# Sequential nulling in a three-input beam coupler

## Problem

A silicon nitride mesh receives light from a fibre in six guides. Its smallest counterpart in which interferometers are set in sequence has three inputs and two interferometers. The model is lossless and free of reflections, with ideal 50:50 couplers, one frequency, one polarisation and a steady input. The input amplitudes are $a_j=\sqrt{P_j}\,e^{i\alpha_j}$, with powers in units of a reference power $P_0$:

| $j$ | $P_j/P_0$ | $\alpha_j$ (rad) |
|---|---|---|
| 1 | 1 | 0.3 |
| 2 | 4 | −0.8 |
| 3 | 2 | 1.7 |

Interferometer 1 combines guides 1 and 2. Interferometer 2 combines its kept output with guide 3. Find the settings that null both drop ports, and compare with $N$ inputs.

## Solution

**1. One interferometer.** Let $b$ be the arriving amplitude and $a$ the new input. A shifter multiplies $b$ by $e^{i\varphi}$. Between two couplers $\frac{1}{\sqrt2}\begin{pmatrix}1&i\\i&1\end{pmatrix}$, the arms acquire phases $+\theta$ and $-\theta$, with $0\le\theta\le\pi/2$. Multiplying the matrices gives

$$b'=i(\sin\theta\,e^{i\varphi}b+\cos\theta\,a),\qquad d=i(\cos\theta\,e^{i\varphi}b-\sin\theta\,a),$$

where $b'$ is kept and $d$ is dropped. The drop power is

$$|d|^2=|b|^2\cos^2\theta+|a|^2\sin^2\theta-|a||b|\sin2\theta\,\cos(\varphi+\arg b-\arg a).$$

**2. Phase first.** Start at $\theta=\pi/4$. For nonzero $a$ and $b$, the minimum over $\varphi$ is at $\varphi=\arg a-\arg b$ (modulo $2\pi$), whatever the values of $|a|$ and $|b|$. There

$$|d|^2=(|b|\cos\theta-|a|\sin\theta)^2=(|a|^2+|b|^2)\sin^2(\theta-\theta^*),\qquad \tan\theta^*=\frac{|b|}{|a|}.$$

**3. Split ratio second.** Since $|\theta-\theta^*|\le\pi/2$, the drop power falls steadily as $\theta$ approaches $\theta^*$, where it is zero. The kept amplitude is then

$$b'=i\,e^{i\arg a}\sqrt{|a|^2+|b|^2}.$$

If one of the two amplitudes vanishes, $\varphi$ is arbitrary and $\theta^*=0$ (for $b=0$) or $\pi/2$ (for $a=0$) gives the null.

**4. Three inputs.** Applying steps 2 and 3 twice gives

$$\varphi_1=\alpha_2-\alpha_1,\quad \tan\theta_1=\sqrt{\frac{P_1}{P_2}},\qquad \varphi_2=\alpha_3-\alpha_2-\frac{\pi}{2},\quad \tan\theta_2=\sqrt{\frac{P_1+P_2}{P_3}}.$$

| | Interferometer 1 | Interferometer 2 |
|---|---|---|
| $\varphi$ (rad) | −1.10 | 0.929 |
| $\theta$ (rad) | 0.464 | 1.01 |
| Drop power$/P_0$ at $\varphi=0$, $\theta=\pi/4$ | 1.59 | 1.61 |
| After phase step | 0.500 | 0.338 |
| After split step | 0 | 0 |

The second column of settings is found after the first drop port is nulled. Interferometer 2 lies downstream, so adjusting it leaves that null intact. The final guide carries $P_1+P_2+P_3=$ 7 $P_0$, the full input power.

$\theta$ is varied in the plot of the drop power of interferometer 1, with the tabulated inputs 1 and 2 and the phase held either at $\varphi=0$ or at $\varphi_1=$ −1.10 rad. At $\varphi=0$ no split ratio nulls the port, whereas at $\varphi_1$ the drop power falls steadily from its value at $\theta=\pi/4$ to zero at $\theta_1=$ 0.464 rad.

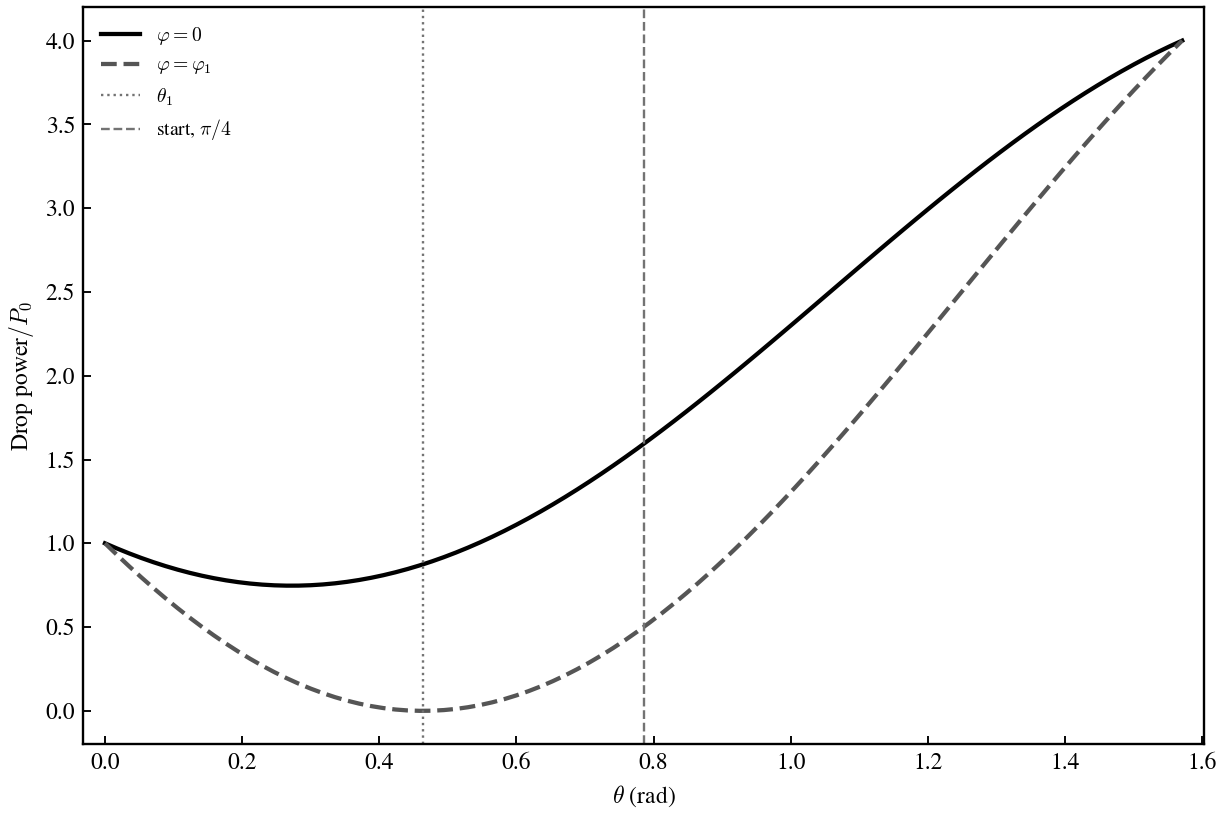

**5. Comparison with $N$ inputs.** Let $S_k=P_1+\dots+P_k$. If $k$ inputs have been combined into power $S_k$, step 3 combines the next one into $S_{k+1}$, with

$$\sin^2\theta_k=\frac{S_k}{S_{k+1}}\qquad(S_{k+1}>0).$$

By induction, $N-1$ interferometers deliver $S_N$ to one guide. The three-input model is the case $N=3$. The six-input mesh needs five interferometers; for equal input powers their values of $\sin^2\theta_k$ are $1/2,\ 2/3,\ 3/4,\ 4/5,\ 5/6$.

Each adjustment follows a drop-port reading down to its minimum. The input amplitudes therefore need not be known, and no settings need be computed.

**Answer:** minimising each drop power in order, by phase and then by split ratio, routes the whole coherent input into one guide.